# Where does Keating's $C_{44}$ assume uniform strain, and what changes for a short shear wave?

## Question

I model gray tin as a diamond lattice of cubic lattice constant $a$ with the Keating energy

$$E=\frac{2\alpha}{a^2}\sum_{\text{bonds}}[\Delta(\mathbf b_i\cdot\mathbf b_i)]^2+\frac{2\beta}{a^2}\sum_{\text{angles}}[\Delta(\mathbf b_i\cdot\mathbf b_j)]^2 .$$

Here $\mathbf b_i,\mathbf b_j$ are bond vectors leaving one atom, $\Delta$ is the change from the unstrained crystal, each bond and angle counts once, and $\alpha,\beta>0$. The elastic constants and the Kleinman parameter are

$$C_{11}=\frac{\alpha+3\beta}{a},\quad C_{12}=\frac{\alpha-\beta}{a},\quad C_{44}=\frac{4\alpha\beta}{a(\alpha+\beta)},\quad \zeta=\frac{\alpha-\beta}{\alpha+\beta}=\frac{2C_{12}}{C_{11}+C_{12}},$$

so that

$$2C_{44}(C_{11}+C_{12})=(C_{11}-C_{12})(C_{11}+3C_{12}).$$

These formulas assume a uniform, static strain. Where is that used, and how much do $C_{44}$ and $\zeta$ change for a shear wave along [001] with a wavelength of nanometres?

## Answer

The assumption makes all cells deform alike and sets the net force on each atom to zero. I will drop it and keep the other premises: an infinite, unstressed crystal of atoms of mass $M$, moving classically under the harmonic part of your energy.

### Where it enters

The primitive cell has volume $a^3/4$, two atoms A and B, four bonds and twelve angles. The bonds from A are $a/4$ times $(1,1,1)$, $(-1,-1,1)$, $(1,-1,-1)$ and $(-1,1,-1)$; those from B are their negatives.

Under normal strains $\epsilon_k$ along the cube axes, each bond has $\Delta=(a^2/8)\operatorname{tr}\epsilon$, and for each $k$ four angles have $\Delta=(a^2/8)(2\epsilon_k-\operatorname{tr}\epsilon)$. Terms linear in a relative shift of the sublattices cancel. The energy density is therefore $[(\alpha-\beta)(\operatorname{tr}\epsilon)^2+4\beta\sum_k\epsilon_k^2]/2a$, which gives $C_{11}$ and $C_{12}$.

For shear, slide the (001) layers, alternately A and B and spaced by $a/4$, through distances $u$ along [110]. This displacement is odd under the mirror normal to [110], while displacements along the two perpendicular directions are even, so it decouples from them. Define the slips above and below an A layer:

$$p=u_{B,\text{above}}-u_A,\qquad t=u_A-u_{B,\text{below}} .$$

To first order, the two upward bonds of A have $\Delta=\pm ap/\sqrt2$, and the four angles between an upward and a downward bond have $\Delta=\pm at/(2\sqrt2)$. Its other bonds and angles have $\Delta=0$. The B atom below contributes the same angle energy, so

$$E_{\text{cell}}=2\alpha p^2+2\beta t^2 .$$

The layers form a chain with alternating springs $4\alpha$ and $4\beta$.

**The assumption enters here.** For a uniform, static shear $\gamma=\partial u/\partial z$,

$$p+t=\frac{\gamma a}{2},\qquad 4\alpha p-4\beta t=0 .$$

Hence $p=\beta\gamma a/[2(\alpha+\beta)]$, and $E_{\text{cell}}=(a^3/4)\,C_{44}\gamma^2/2$ gives your $C_{44}$. The shift of B relative to A beyond the uniform shear is $w=p-\gamma a/4=-\zeta\gamma a/4$, which defines $\zeta$ and gives your value.

### Dropping it

Force balance becomes $M\ddot u_A=4\alpha p-4\beta t$, with the springs interchanged for B. Insert $u_{A,B}=U_{A,B}\,e^{i(qz-\omega t')}$, where $t'$ is time and $z$ is each layer's own height. Define

$$\theta=\frac{qa}{4},\quad x=\frac{M\omega^2}{4(\alpha+\beta)},\quad U=\frac{U_A+U_B}{2},\quad w=U_B-U_A ,$$

with $0<\theta<\pi/2$. The sum and difference of the two equations of motion are

$$xU=(1-\cos\theta)\,U-\tfrac{i}{2}\zeta\sin\theta\;w,\qquad xw=(1+\cos\theta)\,w+2i\zeta\sin\theta\;U .$$

Eliminating $w$ gives

$$x=1-\cos\theta-\frac{\zeta^2\sin^2\theta}{1+\cos\theta-x},\tag{1}$$

whose acoustic root is

$$x=1-\sqrt{1-(1-\zeta^2)\sin^2\theta}.\tag{2}$$

With the density $\rho=8M/a^3$, define the wave's modulus as

$$C_{44}(q)\equiv\frac{\rho\omega^2}{q^2}=C_{44}\,\frac{2x}{(1-\zeta^2)\theta^2}.\tag{3}$$

Expanding (2) for $qa\ll1$ gives the first correction:

$$\boxed{\frac{C_{44}(q)}{C_{44}}=1-\frac{1+3\zeta^2}{192}(qa)^2+O(q^4a^4)}\tag{4}$$

Its two parts have separate origins. The $x$ in the denominator of (1) is the inertia of the relative sublattice motion. Deleting it leaves $x=(1-\zeta^2)(1-\cos\theta)$, which produces the 1 in $1+3\zeta^2$. That part comes from the variation of strain between layers, and the $3\zeta^2$ comes from the inertia.

The strain amplitude is $\gamma=iqU$. Defining $\zeta(q)$ by $w=-\zeta(q)\gamma a/4$ gives

$$\zeta(q)=\frac{2\zeta\sin\theta}{\theta\,(1+\cos\theta-x)}=\zeta\left[1+\frac{4-3\zeta^2}{192}(qa)^2+O(q^4a^4)\right].\tag{5}$$

Since $|\zeta|<1$, the modulus falls and the internal shift per unit strain grows at this order.

### Size in a model of gray tin

Take $M$ = 118.71 amu and the assumed parameters $a$ = 0.65 nm, $\alpha$ = 25 N/m and $\beta$ = 5 N/m. The numbers below belong to this model. Its uniform-strain values are $C_{11}$ = 61.5 GPa, $C_{12}$ = 30.8 GPa, $C_{44}$ = 25.6 GPa and $\zeta$ = 0.667.

| Wavelength $2\pi/q$ (nm) | Frequency from (2) (THz) | Fall of $C_{44}$, first correction (4) (%) | Fall of $C_{44}$, unexpanded (3) (%) | Rise of $\zeta$, first correction (5) (%) |
|---|---|---|---|---|
| 50 | 0.0423 | 0.00811 | 0.00811 | 0.00927 |
| 10 | 0.211 | 0.203 | 0.203 | 0.232 |
| 2 | 1.03 | 5.07 | 5.13 | 5.79 |

Sublattice inertia supplies 57% of the first correction to $C_{44}$. By (4), the fall reaches 1% at a wavelength of 4.5 nm. Because $1\le1+3\zeta^2<4$, any other positive $\alpha$ and $\beta$ at the same $a$ put that wavelength between 2.9 and 5.9 nm.

If you insert $C_{44}(q)$ into your identity together with the static $C_{11}$ and $C_{12}$, the ratio of its left side to its right side becomes $C_{44}(q)/C_{44}$. At a wavelength of 10 nm the left side then falls short by 0.203%, although the forces are still those of the two-parameter Keating model.

Down to what wavelength does the first correction describe the fall of $C_{44}$? The plot shows $C_{44}(q)/C_{44}$ for this model, with $a$ = 0.65 nm and $\zeta$ = 0.667: the first correction (4) stays close to the unexpanded result (3) and underestimates the fall only slightly, even as the wavelength approaches $a$. Deleting the sublattice inertia from (1) leaves less than half of the fall over the whole range.

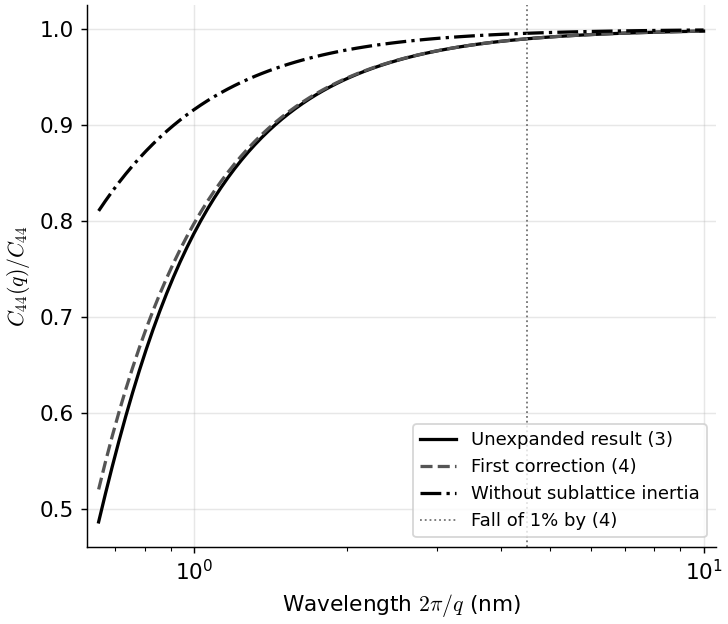

